# Minimum sacrificial depth for ripple correction with a Gaussian removal spot

A polishing spot removes material and cannot put any back, so flattening a ripple means lowering the whole surface. For a ripple $a\cos kx$ and a Gaussian spot of standard deviation $s$, complete cancellation requires a mean removed depth of at least $a\exp(k^2s^2/2)$. We derive this bound from a model with two dwell-time unknowns, evaluate it for magnetorheological finishing of a fused-silica mask substrate, and then show that more unknowns cannot lower it.

## Premises and conventions

Heights are positive out of the material and are measured from the mean plane of the unpolished surface. The initial surface is

$$z_0(x)=a\cos kx,\qquad k=\frac{2\pi}{\lambda},$$

with amplitude $a>0$ and wavelength $\lambda$. The peak-to-valley height is $2a$, with a crest at $x=0$ and a valley at $x=\lambda/2$.

The finishing process is defined by four premises.

1. **Gaussian spot.** A spot centred on the origin removes depth at the rate
$$g(x,y)=\frac{Q}{2\pi s^2}\exp\left(-\frac{x^2+y^2}{2s^2}\right).$$
Here $s>0$ is the standard deviation along each axis, and $Q$, the integral of $g$ over the plane, is the volume removed per unit time.
2. **Linear removal.** The removed depth is proportional to time, and the contributions of different spot positions add. The spot does not change with position, time or surface height.
3. **Nonnegative dwell.** The dwell density $\tau(x,y)$ is the time that the spot centre spends per unit area, and $\tau\ge 0$.
4. **No edges.** The surface and the dwell pattern extend periodically over the whole plane.

By the first two premises, the removed depth is the convolution

$$r(x,y)=\iint g(x-x',y-y')\,\tau(x',y')\,dx'\,dy'. \tag{1}$$

The polished surface is $z=z_0-r$. We call the cancellation *complete* when $z$ is a plane, $z=-d$, which requires

$$r=d+a\cos kx. \tag{2}$$

The cosine averages to zero, so $d$ is the mean removed depth, also called the sacrificial depth. Since $g$ and $\tau$ are nonnegative, $r$ is nonnegative, and Eq. (2) evaluated in a valley gives a first bound, $d\ge a$. This bound says that the final plane cannot lie above the original valleys, and it takes no account of the spot width.

## What the spot does to a cosine

Let the dwell density depend on $x$ alone. Integrating Eq. (1) over $y'$ and writing $u=x-x'$ gives

$$r(x)=Q\int_{-\infty}^{\infty}w(u)\,\tau(x-u)\,du,\qquad w(u)=\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s}.$$

The function $w$ has unit area, so a uniform dwell density $\tau$ removes the uniform depth $Q\tau$.

For a cosine term in the dwell density, expand $\cos k(x-u)=\cos kx\cos ku+\sin kx\sin ku$. The sine term integrates to zero because $w$ is even. The term $\cos kx$ therefore produces the removal $QH\cos kx$, where

$$H=\int_{-\infty}^{\infty}w(u)\cos ku\,du.$$

To evaluate $H$, differentiate with respect to $k$, use $u\,w=-s^2\,dw/du$ and integrate by parts. The result is $dH/dk=-ks^2H$, with $H=1$ at $k=0$. Its solution is

$$H=\exp\left(-\frac{k^2s^2}{2}\right). \tag{3}$$

The spot thus passes the mean of a dwell pattern with weight 1 and its modulation with the smaller weight $H$, where $0<H<1$.

## A model with two basis functions

A single dwell pattern with an adjustable weight fixes the ratio of mean removal to removed amplitude. Setting $d$ and $a$ independently in Eq. (2) takes at least two patterns. We choose one that peaks on the crests and one that peaks in the valleys:

$$b_c(x)=\frac{1+\cos kx}{2},\qquad b_v(x)=\frac{1-\cos kx}{2}.$$

The dwell density of the model is

$$\tau(x)=\tau_c\,b_c(x)+\tau_v\,b_v(x).$$

The weights $\tau_c$ and $\tau_v$ are the dwell densities at a crest and in a valley. Both basis functions are nonnegative and they sum to 1, so $\tau(x)$ lies between the two weights at every point. The dwell density is therefore nonnegative everywhere if and only if $\tau_c\ge0$ and $\tau_v\ge0$.

By Eq. (3), the crest pattern $b_c$ produces the removal

$$\frac{Q}{2}\,(1+H\cos kx)=Q\left[\frac{1+H}{2}\,b_c+\frac{1-H}{2}\,b_v\right].$$

The valley pattern gives the same expression with $b_c$ and $b_v$ interchanged. The removal is again a combination of the two basis functions, so nothing has been truncated. Writing it as $r=r_c\,b_c+r_v\,b_v$, where $r_c$ and $r_v$ are the depths removed at a crest and in a valley, we obtain

$$\begin{pmatrix}r_c\\ r_v\end{pmatrix}=\frac{Q}{2}\begin{pmatrix}1+H&1-H\\ 1-H&1+H\end{pmatrix}\begin{pmatrix}\tau_c\\ \tau_v\end{pmatrix}. \tag{4}$$

The off-diagonal entries describe spillover: dwell assigned to the crest pattern also deepens the valleys.

### Solution in closed form

Equation (2) asks for $r_c=d+a$ and $r_v=d-a$. Adding and subtracting the two rows of Eq. (4) gives

$$Q\,(\tau_c+\tau_v)=2d,\qquad QH\,(\tau_c-\tau_v)=2a.$$

The sum of the weights sets the mean depth, and their difference sets the removed amplitude. Solving for the weights,

$$\tau_c=\frac{d+a/H}{Q},\qquad \tau_v=\frac{d-a/H}{Q}. \tag{5}$$

The valley weight is the smaller of the two, so the dwell pattern is admissible if and only if $\tau_v\ge0$. This condition is

$$\boxed{\,d\ \ge\ d_{\min}=\frac{a}{H}=a\exp\left(\frac{k^2s^2}{2}\right)\,} \tag{6}$$

The dwell modulation has to be enlarged by $1/H$ to make up for the smoothing by the spot. The mean dwell then has to be at least as large as that modulation, or the troughs of the dwell pattern would be negative. The rate $Q$ drops out of Eq. (6), so a faster spot of the same width needs the same depth.

### The surface at the bound

At $d=d_{\min}$ the weights are $\tau_v=0$ and $\tau_c=2a/(QH)$, and the removed depths are

$$r_c=a\left(\frac1H+1\right),\qquad r_v=a\left(\frac1H-1\right).$$

The valley loses material although the dwell density at its bottom is zero. This loss is the spillover from the crest pattern, and it equals the excess of $d_{\min}$ over the first bound $d\ge a$. The ratio of valley removal to crest removal is

$$\frac{r_v}{r_c}=\frac{1-H}{1+H}=\tanh\left(\frac{k^2s^2}{4}\right).$$

As $ks$ grows, this ratio approaches 1, and more total removal is needed to produce the required difference $r_c-r_v=2a$.

## Numbers for a fused-silica mask substrate

Consider a model of a fused-silica mask substrate under magnetorheological finishing. The spot has $s$ = 2 mm, and the ripple has $\lambda$ = 20 mm and $a$ = 50 nm. We assume a volume removal rate $Q$ = 0.001 mm³/s, so the dwell densities and times below belong to the model and are not measured properties of silica.

These inputs give $ks$ = 0.628 and $H$ = 0.821. The weights in Eq. (4) are $(1+H)/2$ = 0.910 on the diagonal and $(1-H)/2$ = 0.0896 off it. Equation (6) gives $d_{\min}/a$ = 1.218, so the minimum sacrificial depth is **60.9 nm**. At this depth the crests lose 110.9 nm and the valleys lose 10.9 nm.

The table evaluates Eq. (5) for three choices of mean depth.

| Choice | $d$ (nm) | $\tau_c$ (s/mm²) | $\tau_v$ (s/mm²) | Admissible? |
|---|---|---|---|---|
| Stop at the original valley level | 50.0 | 0.111 | −0.0109 | No |
| Stop at the bound | 60.9 | 0.122 | 0 | Yes |
| Remove more than the bound | 80.0 | 0.141 | 0.0191 | Yes |

The difference $\tau_c-\tau_v$ is the same in all three rows, so a change of $d$ adds or subtracts a uniform dwell. The mean dwell density is $d/Q$, and a region of area $A$ spanning whole ripple periods takes the time $Ad/Q$. For a square region of side 100 mm, the shortest time for complete cancellation is 609 s.

### If less depth is available

Suppose the mean depth is fixed at some $d<d_{\min}$. Within the two-function model, the removed amplitude is $QH(\tau_c-\tau_v)/2$, and the sum $\tau_c+\tau_v=2d/Q$ is fixed. The removed amplitude is largest at $\tau_v=0$, where it equals $Hd$. The smallest remaining ripple amplitude in this model is therefore

$$a_{\mathrm{res}}=a-Hd.$$

Choosing $d=a$ in the example leaves a ripple of amplitude 8.96 nm.

### If the dwell has a floor

Suppose the machine must spend at least a time $\tau_{\min}$ per unit area everywhere. The condition on Eq. (5) becomes $\tau_v\ge\tau_{\min}$, which gives

$$d\ge\frac{a}{H}+Q\,\tau_{\min}.$$

An assumed floor of 0.01 s/mm² adds 10.0 nm and raises the model's minimum depth to 70.9 nm.

## Comparison with the general statement

The general statement is that, under the four premises, no dwell pattern cancels the ripple completely with a mean depth below $a\exp(k^2s^2/2)$. To prove it, let $\tau(x,y)$ be any nonnegative dwell distribution that is periodic on a rectangular cell spanning a whole number of ripple wavelengths. The time spent per cell is finite, and dwell concentrated on points or lines is allowed.

For each wavevector $\mathbf q$ of the cell, define the Fourier coefficient $\hat\tau_{\mathbf q}$ as the cell average of $\tau\,e^{-i(q_xx+q_yy)}$, and define $\hat r_{\mathbf q}$ in the same way. The spot is a product of one Gaussian in $x$ and one in $y$. The convolution theorem and Eq. (3), applied along each axis, give

$$\hat r_{\mathbf q}=Q\,e^{-|\mathbf q|^2s^2/2}\,\hat\tau_{\mathbf q}. \tag{7}$$

Equation (2) requires $\hat r_{\mathbf 0}=d$, requires $\hat r_{\mathbf q}=a/2$ at $\mathbf q=(\pm k,0)$, and requires all other coefficients to vanish. The Gaussian factor in Eq. (7) is nonzero for every $\mathbf q$, so all other coefficients of the dwell must vanish as well. By the uniqueness theorem for Fourier coefficients, the dwell distribution is then

$$\tau=\frac1Q\left(d+\frac aH\cos kx\right).$$

This is the two-function pattern with the weights of Eq. (5). The small model therefore contains the only dwell pattern that cancels the ripple completely at a given $d$. Its bound, Eq. (6), is both necessary and sufficient in the general problem.

### Why complete cancellation matters

A weaker goal is to remove the Fourier component at wavenumber $k$ while allowing other components to appear. For a nonnegative dwell, the triangle inequality gives $|\hat\tau_{\mathbf q}|\le\hat\tau_{\mathbf 0}=d/Q$. Equation (7) then implies $a/2\le Hd$, or

$$d\ge\frac{a}{2H},$$

which is half the depth of Eq. (6).

This lower value is reached by putting all the dwell on the crest lines $x=n\lambda$, with $n$ an integer. The dwell coefficients at all harmonics $mk$ then equal the mean, and the spot passes harmonic $m$ with the weight $H^{m^2}$. The removal is

$$r=d\left(1+2\sum_{m=1}^{\infty}H^{m^2}\cos mkx\right).$$

With $d=a/(2H)$, the term $m=1$ cancels the ripple and leaves the surface

$$z=-d-a\sum_{m=2}^{\infty}H^{m^2-1}\cos mkx.$$

In the example, the mean depth drops to 30.5 nm, but a new ripple of wavelength $\lambda/2$ appears with amplitude $aH^3$ = 27.7 nm. By Parseval's theorem, the root-mean-square deviation from the mean plane is

$$z_{\mathrm{rms}}=a\left(\frac12\sum_{m=2}^{\infty}H^{2(m^2-1)}\right)^{1/2}.$$

Its value is 21.0 nm, compared with $a/\sqrt2$ = 35.4 nm before polishing. The factor of two between the two bounds is the cost of creating no new harmonics.

## Dependence on wavelength and spot width

In terms of wavelength, Eq. (6) reads

$$\frac{d_{\min}}{a}=\exp\left(\frac{2\pi^2s^2}{\lambda^2}\right).$$

The depth factor depends on the ratio $s/\lambda$. Halving the wavelength raises the factor to the fourth power, and halving the spot width takes its fourth root. For $s$ = 2 mm and $a$ = 50 nm, the values are as follows.

| $\lambda$ (mm) | $H$ | $d_{\min}/a$ | $d_{\min}$ (nm) |
|---|---|---|---|
| 40 | 0.952 | 1.05 | 52.5 |
| 20 | 0.821 | 1.22 | 60.9 |
| 10 | 0.454 | 2.20 | 110.1 |
| 5 | 0.0425 | 23.5 | 1176.5 |

If the process allows a mean depth of at most $B$, with $B>a$, the condition $d_{\min}\le B$ can be solved for the wavelength:

$$\lambda\ge\pi s\sqrt{\frac{2}{\ln(B/a)}}.$$

With a budget of $B$ = 500 nm, the shortest ripple of this amplitude that the spot can cancel completely has a wavelength of 5.86 mm. Doubling the budget lowers that limit to 5.13 mm, whereas halving the spot width at the original budget lowers it to 2.93 mm.

The minimum sacrificial depth $d_{\min}$ is plotted against the wavelength on logarithmic axes, for $a$ = 50 nm and spots with $s$ = 2 mm and 1 mm. Both curves approach the first bound $d=a$ at long wavelengths, and halving the spot width shifts the curve to half the wavelength. The curve for the wider spot crosses the budget $B$ = 500 nm at 5.86 mm, where it is so steep that a larger budget gains little in wavelength.

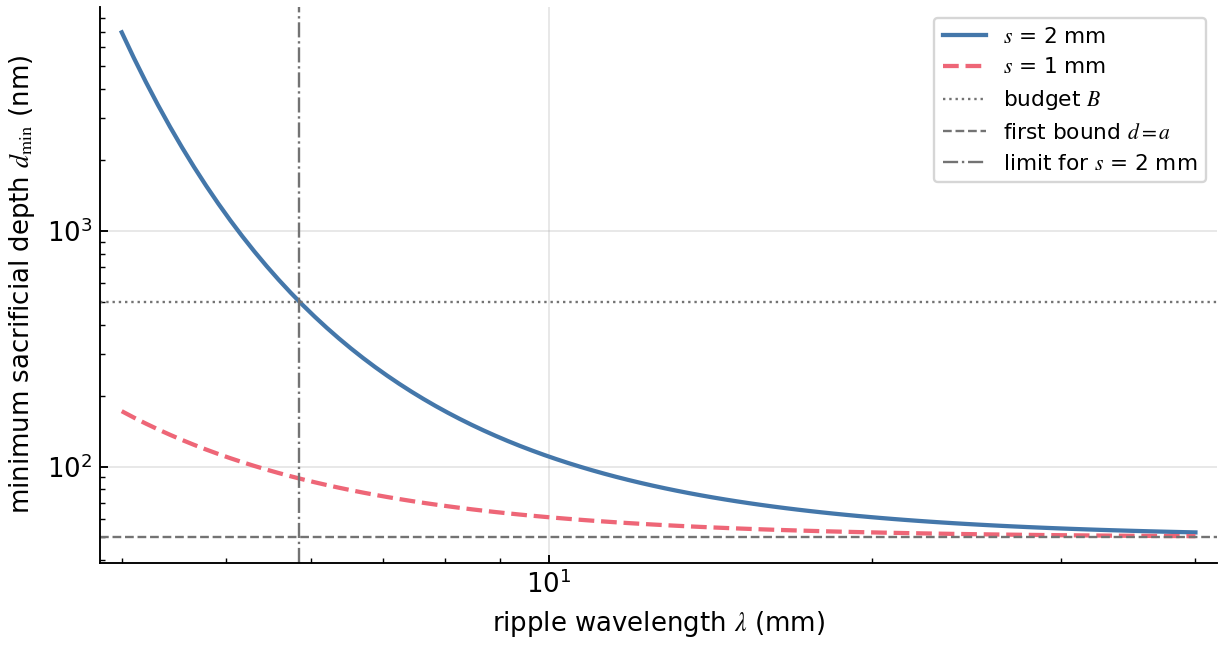

